# Margin comments on the Drude first-order law for an ultrathin film

**The law.** A film of thickness $d$ and permittivity $\varepsilon_f$ lies between vacuum and a substrate of permittivity $\varepsilon_s$. Light of vacuum wavelength $\lambda$ arrives at the angle $\phi$ from the normal. With $\rho=r_p/r_s$ for the filmed surface and $\rho_0$ for the bare substrate,

$$
\frac{\rho}{\rho_0}-1=\frac{4\pi i d}{\lambda}\,\frac{\cos\phi\,\sin^2\phi\;\varepsilon_s(\varepsilon_s-\varepsilon_f)(\varepsilon_f-1)}{\varepsilon_f(\varepsilon_s-1)(\varepsilon_s\cos^2\phi-\sin^2\phi)}+O(d^2). \tag{1}
$$

The comments below derive (1) and draw its consequences.

## Comment 1: the premises behind the symbols

- Film and substrate are homogeneous, isotropic, local and nonmagnetic. Their interfaces are flat and parallel, and the substrate is semi-infinite.
- Fields vary as $e^{-i\omega t}$. An absorbing medium then has $\operatorname{Im}\varepsilon>0$.
- The angle obeys $0\le\phi<\pi/2$. The permittivities $\varepsilon_f$ and $\varepsilon_s$ are nonzero, $\varepsilon_s\ne1$, and $\varepsilon_s\cos^2\phi\ne\sin^2\phi$.
- The limit $d\to0$ is taken at fixed $\lambda$, $\phi$, $\varepsilon_f$ and $\varepsilon_s$.

Let $z$ point into the sample, with the film in $0<z<d$. Write $k_0=\omega/c=2\pi/\lambda$ and use the dimensionless depth and thickness

$$
\zeta=k_0z,\qquad x=k_0d .
$$

Abbreviate $S=\sin^2\phi$ and $C=\cos^2\phi$. The tangential wavevector $k_0\sin\phi$ is common to all layers, so the normal wavevectors in units of $k_0$ are

$$
w_a=\cos\phi,\qquad w_f=\sqrt{\varepsilon_f-S},\qquad w_s=\sqrt{\varepsilon_s-S}.
$$

In the substrate the root has $\operatorname{Im}w_s>0$, or $w_s>0$ if it is real. The wave $e^{iw_s\zeta}$ then decays or travels away from the film.

## Comment 2: one calculation serves both polarizations

Let the plane of incidence be the $xz$ plane of space. For s light take $F=E_y$, and for p light take $F=H_y$. Maxwell's curl equations give

$$
H_x=-\frac{1}{i\omega\mu_0}\frac{dE_y}{dz}\quad(\text{s}),\qquad
E_x=\frac{1}{i\omega\varepsilon_0\varepsilon}\frac{dH_y}{dz}\quad(\text{p}).
$$

Tangential fields are continuous. Hence $F$ and $F'/m$ are continuous, where the prime means $d/d\zeta$ and

$$
m=1\ \text{for s},\qquad m=\varepsilon\ \text{for p}.
$$

Inside each layer $F''=-w^2F$. The quotient

$$
Y=\frac{F'}{i\,m\,F} \tag{2}
$$

is therefore continuous across each interface. In the substrate $F\propto e^{iw_s\zeta}$, so $Y$ has the constant value $Y_s=w_s/m_s$. This is $w_s$ for s light and $w_s/\varepsilon_s$ for p light.

In vacuum $m=1$ and $F=e^{iw_a\zeta}+r\,e^{-iw_a\zeta}$. At $\zeta=0$ this gives $Y(0)=w_a(1-r)/(1+r)$, and solving for $r$ yields

$$
r=\frac{w_a-Y(0)}{w_a+Y(0)}. \tag{3}
$$

All information about the film thus reaches the reflected wave through the single number $Y(0)$.

## Comment 3: the sign convention of $r_p$ cancels

Equation (3) defines $r_p$ as a ratio of magnetic amplitudes. At normal incidence it gives $r_p=-r_s$. A convention that reverses the reflected electric unit vector replaces $r_p$ by $-r_p$ with and without the film. Both $\rho$ and $\rho_0$ change sign, and $\rho/\rho_0$ stays the same.

The time convention does not cancel. With $e^{+i\omega t}$ and $\operatorname{Im}\varepsilon<0$ for absorption, every complex amplitude is replaced by its conjugate. The right side of (1) must then be conjugated too.

## Comment 4: the remainder really is of second order

Set $F=1$ at the lower face $\zeta=x$. There $Y=Y_s$, so $F'=i\,m_fY_s$. The solution in the film with these two data is

$$
F(\zeta)=\cos[w_f(\zeta-x)]+\frac{i\,m_fY_s}{w_f}\sin[w_f(\zeta-x)].
$$

Inserting it in (2) at $\zeta=0$ gives the closed form

$$
Y(0)=\frac{Y_s\cos(w_fx)-i\,(w_f/m_f)\sin(w_fx)}{\cos(w_fx)-i\,(m_fY_s/w_f)\sin(w_fx)}. \tag{4}
$$

Numerator and denominator are entire functions of $x$, and the denominator equals 1 at $x=0$. (For $w_f=0$, read $\sin(w_fx)/w_f$ as its limit $x$.) So $Y(0)$ has a convergent Taylor series around $x=0$. With $\cos(w_fx)=1+O(x^2)$ and $\sin(w_fx)=w_fx+O(x^3)$,

$$
\begin{aligned}
Y(0)&=\left(Y_s-i\,\frac{w_f^2}{m_f}x\right)\left(1+i\,m_fY_s\,x\right)+O(x^2)\\
&=Y_s-i\,x\,D+O(x^2),\qquad D=\frac{w_f^2}{m_f}-m_fY_s^2 .
\end{aligned}\tag{5}
$$

The sign of the root $w_f$ is immaterial, because (4) is even in $w_f$.

## Comment 5: the closed form is the Airy formula

A derivation may start from Airy's formula instead of (4). To see that the two agree, write the film field as $F\propto e^{iw_f\zeta}+b\,e^{-iw_f\zeta}$ and put $Y_f=w_f/m_f$. Continuity of $Y$ at $\zeta=x$ gives

$$
b=r_{fs}\,e^{2iw_fx},\qquad r_{fs}=\frac{Y_f-Y_s}{Y_f+Y_s}.
$$

At the upper face $Y(0)=Y_f(1-b)/(1+b)$. Insertion in (3) gives

$$
r=\frac{(w_a-Y_f)+b\,(w_a+Y_f)}{(w_a+Y_f)+b\,(w_a-Y_f)}
=\frac{r_{af}+r_{fs}e^{2iw_fx}}{1+r_{af}r_{fs}e^{2iw_fx}},\qquad r_{af}=\frac{w_a-Y_f}{w_a+Y_f}.
$$

Expanding Airy's formula and expanding (4) are therefore the same operation. The second route keeps the interface coefficients of the film out of the algebra.

## Comment 6: expand the logarithm of $r$

From (3),

$$
\frac{d\ln r}{dY}=-\frac{1}{w_a-Y}-\frac{1}{w_a+Y}=-\frac{2w_a}{w_a^2-Y^2}.
$$

Let $r_0$ be the value of $r$ at $x=0$. The change $-ixD$ of $Y$ in (5) then produces

$$
\frac{r}{r_0}=1+2i\,x\,w_a\,A+O(x^2),\qquad A=\frac{D}{w_a^2-Y_s^2}. \tag{6}
$$

This step requires $w_a^2\ne Y_s^2$. Comments 7 and 8 show that the premises guarantee it.

Equation (6) contains $Y_s$ only as a square. The branch of $w_s$ is needed for $\rho_0$, but it drops out of the first-order relative change.

## Comment 7: the s part

Here $m_f=1$ and $Y_s=w_s$. Then

$$
D_s=w_f^2-w_s^2=\varepsilon_f-\varepsilon_s,\qquad
w_a^2-w_s^2=(1-S)-(\varepsilon_s-S)=1-\varepsilon_s,
$$

$$
A_s=\frac{\varepsilon_s-\varepsilon_f}{\varepsilon_s-1}. \tag{7}
$$

The premise $\varepsilon_s\ne1$ keeps the denominator nonzero.

## Comment 8: the p part and its hidden factor

Now $m_f=\varepsilon_f$ and $Y_s=w_s/\varepsilon_s$. The denominator of $A_p$ is

$$
w_a^2-Y_s^2=C-\frac{\varepsilon_s-S}{\varepsilon_s^2}
=\frac{\varepsilon_s^2C-\varepsilon_s+S}{\varepsilon_s^2}.
$$

Because $C+S=1$, the middle term is $-\varepsilon_s=-\varepsilon_sC-\varepsilon_sS$. The numerator then factors:

$$
\varepsilon_s^2C-\varepsilon_sC-\varepsilon_sS+S=(\varepsilon_s-1)(\varepsilon_sC-S).
$$

The premises exclude a zero of either factor. For the other part of $A_p$,

$$
D_p=1-\frac{S}{\varepsilon_f}-\frac{\varepsilon_f(\varepsilon_s-S)}{\varepsilon_s^2}.
$$

Multiply by $\varepsilon_s^2$ and collect the terms with and without $S$:

$$
\begin{aligned}
\varepsilon_s^2D_p&=\varepsilon_s(\varepsilon_s-\varepsilon_f)-\frac{S}{\varepsilon_f}\left(\varepsilon_s^2-\varepsilon_f^2\right)\\
&=(\varepsilon_s-\varepsilon_f)\left[\varepsilon_s-\frac{S(\varepsilon_s+\varepsilon_f)}{\varepsilon_f}\right].
\end{aligned}
$$

The quotient is

$$
A_p=\frac{\varepsilon_s-\varepsilon_f}{\varepsilon_s-1}\;
\frac{\varepsilon_s-S(\varepsilon_s+\varepsilon_f)/\varepsilon_f}{\varepsilon_sC-S}. \tag{8}
$$

The first fraction is $A_s$. This common factor makes the final result compact.

## Comment 9: the subtraction, written out

Division of the p form of (6) by its s form gives

$$
\frac{\rho}{\rho_0}=\frac{1+2ixw_aA_p+O(x^2)}{1+2ixw_aA_s+O(x^2)}
=1+2ixw_a(A_p-A_s)+O(x^2). \tag{9}
$$

By (7) and (8),

$$
A_p-A_s=\frac{\varepsilon_s-\varepsilon_f}{\varepsilon_s-1}\;
\frac{\varepsilon_s-S\varepsilon_s/\varepsilon_f-S-\varepsilon_sC+S}{\varepsilon_sC-S}.
$$

In the last numerator $-S$ and $+S$ cancel, and $\varepsilon_s-\varepsilon_sC=\varepsilon_sS$. What remains is

$$
\varepsilon_sS-\frac{\varepsilon_sS}{\varepsilon_f}=\frac{\varepsilon_sS(\varepsilon_f-1)}{\varepsilon_f}.
$$

Insert this in (9) with $w_a=\cos\phi$ and $2x=4\pi d/\lambda$. The result is (1).

## Comment 10: where the bare surface sits

In (6) the bare substrate has its surface at $z=0$, the upper face of the film. One may prefer to leave it at $z=d$, where the film was deposited. The path in vacuum then multiplies both $r_{p}$ and $r_{s}$ of the bare substrate by $e^{2iw_ax}$. Their ratio $\rho_0$ is unchanged, so (1) needs no choice between the two positions.

## Comment 11: three zeros that can be predicted

The right side of (1) vanishes in three cases, and each follows from the model without expansion.

- For $\varepsilon_f=1$ the film is vacuum. The common phase of Comment 10 is the whole effect, and it cancels in $\rho$.
- For $\varepsilon_f=\varepsilon_s$ the film is more substrate, and no interface is left at $z=d$.
- For $\phi=0$ isotropy makes the two polarizations equivalent. Then $\rho=\rho_0=-1$ at any thickness for which $r_s\ne0$.

## Comment 12: the pole is made by the division

For real positive $\varepsilon_s$, equation (1) has a pole at $\tan^2\phi=\varepsilon_s$. There $Y_s=w_a$ for p light, so the bare substrate has $r_p=0$ and $\rho_0=0$.

The amplitude itself stays regular. From (3), $dr/dY=-2w_a/(w_a+Y)^2$, which equals $-1/(2w_a)$ at this angle. The film changes $r_p$ by a finite first-order amount, and division by a vanishing reference creates the pole. The bound hidden in $O(d^2)$ therefore depends on $\phi$ and cannot be uniform up to this angle.

## Comment 13: from the complex ratio to $\Psi$ and $\Delta$

Define $\rho=\tan\Psi\,e^{i\Delta}$, and let $X$ be the first-order term on the right of (1). Since $\ln(1+X)=X+O(d^2)$,

$$
\ln\frac{\tan\Psi}{\tan\Psi_0}+i(\Delta-\Delta_0)=X+O(d^2).
$$

The derivative of $\ln\tan\Psi$ is $2/\sin2\Psi$. Hence

$$
\Delta-\Delta_0=\operatorname{Im}X+O(d^2),\qquad
\Psi-\Psi_0=\tfrac12\sin(2\Psi_0)\operatorname{Re}X+O(d^2). \tag{10}
$$

If $\varepsilon_f$ and $\varepsilon_s$ are both real, $X$ is purely imaginary. The film then moves $\Delta$ at first order and leaves $\Psi$ unchanged at that order.

## Comment 14: what the first order can tell about the film

The film enters $X$ through one product, $d\,g$, with

$$
g=\frac{(\varepsilon_s-\varepsilon_f)(\varepsilon_f-1)}{\varepsilon_f}
=\varepsilon_s\left(1-\frac1{\varepsilon_f}\right)-(\varepsilon_f-1). \tag{11}
$$

The remaining factor of $X$ depends on $\phi$, $\lambda$ and the substrate. Further angles at the same wavelength therefore measure the same $d\,g$ again.

*Real $\varepsilon_s>1$ and real $\varepsilon_f>0$.* One real number $d\,g$ cannot fix both $d$ and $\varepsilon_f$. Completing the square gives

$$
g=(\sqrt{\varepsilon_s}-1)^2-\frac{(\varepsilon_f-\sqrt{\varepsilon_s})^2}{\varepsilon_f}.
$$

So $g$ is largest at $\varepsilon_f=\sqrt{\varepsilon_s}$. It also has the same value for $\varepsilon_f$ and for $\varepsilon_s/\varepsilon_f$. Two such films of equal thickness have the same first-order signal.

*Absorbing substrate and real $\varepsilon_f\ne1$.* Now $d\,g$ is complex. Its parts give

$$
P=d\left(1-\frac1{\varepsilon_f}\right)=\frac{\operatorname{Im}(d\,g)}{\operatorname{Im}\varepsilon_s},\qquad
Q=d(\varepsilon_f-1)=P\operatorname{Re}\varepsilon_s-\operatorname{Re}(d\,g).
$$

Hence $\varepsilon_f=Q/P$ and $d=Q/(\varepsilon_f-1)$. Within the first-order model, absorption in the substrate separates thickness from permittivity.

## Comment 15: a numerical illustration, 1 nm of ALD Al₂O₃ on GaAs

Take $\lambda=$ 633 nm and $\phi=$ 70° at 300 K. The photon energy $hc/\lambda$ is 1.96 eV. It exceeds the compiled GaAs band gap of 1.42 eV (Wing 2021), so the model substrate is given an absorbing permittivity. Its assumed real part is 15 and its assumed imaginary part is 1.5. The film is given the assumed real permittivity $\varepsilon_f=$ 2.7. The results belong to this model system.

The dimensionless thickness is $x=$ 0.00993. Equation (1) gives

- $\operatorname{Re}X=$ 0.00475,
- $\operatorname{Im}X=$ 0.0561.

For the bare substrate, (3) with $Y(0)=Y_s$ gives $\Psi_0=$ 10.68° and $\Delta_0=$ -172.22°, with $\Delta_0$ taken between $-\pi$ and $\pi$. The shifts from (10) can be set beside those from the closed form (4), which keeps all orders in $d$:

| Shift caused by the film | First order, (1) and (10) | All orders, (3) and (4) |
|---|---|---|
| $\Delta-\Delta_0$ | 3.216° | 3.201° |
| $\Psi-\Psi_0$ | 0.0495° | 0.0600° |

The difference between the columns is the $O(d^2)$ remainder. Suppose the all-order shift of $\Delta$ is read back through the linear law, with the permittivities held at their assumed values. The inferred thickness is then 0.995 nm, against the 1 nm put into the model.

The shift $\Delta-\Delta_0$ is plotted against the angle of incidence, from the first-order law and from the closed form, with $d=$ 1 nm, $\lambda=$ 633 nm and the permittivities held at their assumed values. Both curves change sign near the marked angle $\tan^2\phi=\operatorname{Re}\varepsilon_s$, at 75.5°, and stay finite there because the substrate absorbs. The first-order law follows the full result well away from this angle, but overshoots its extrema on both sides.

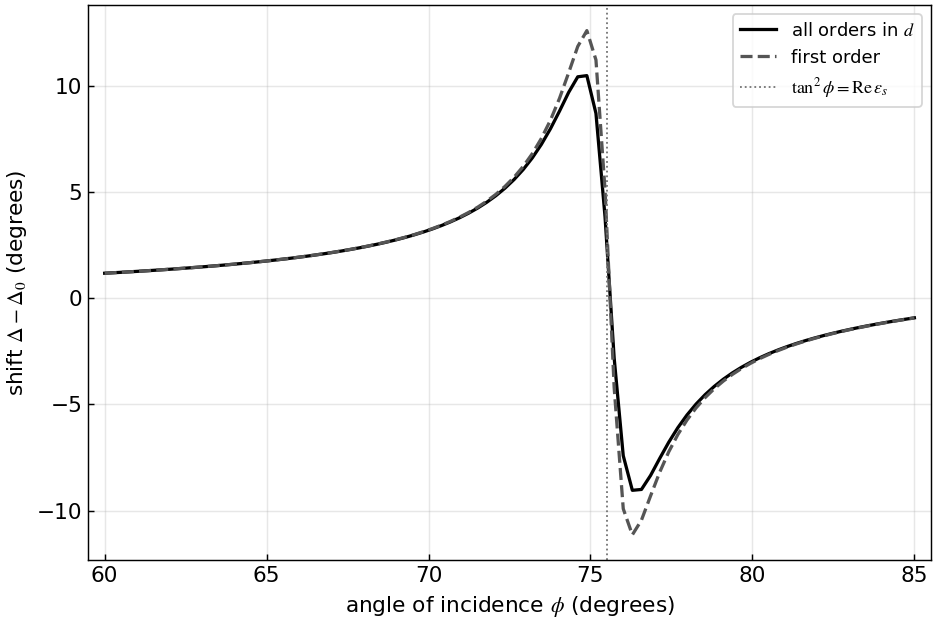

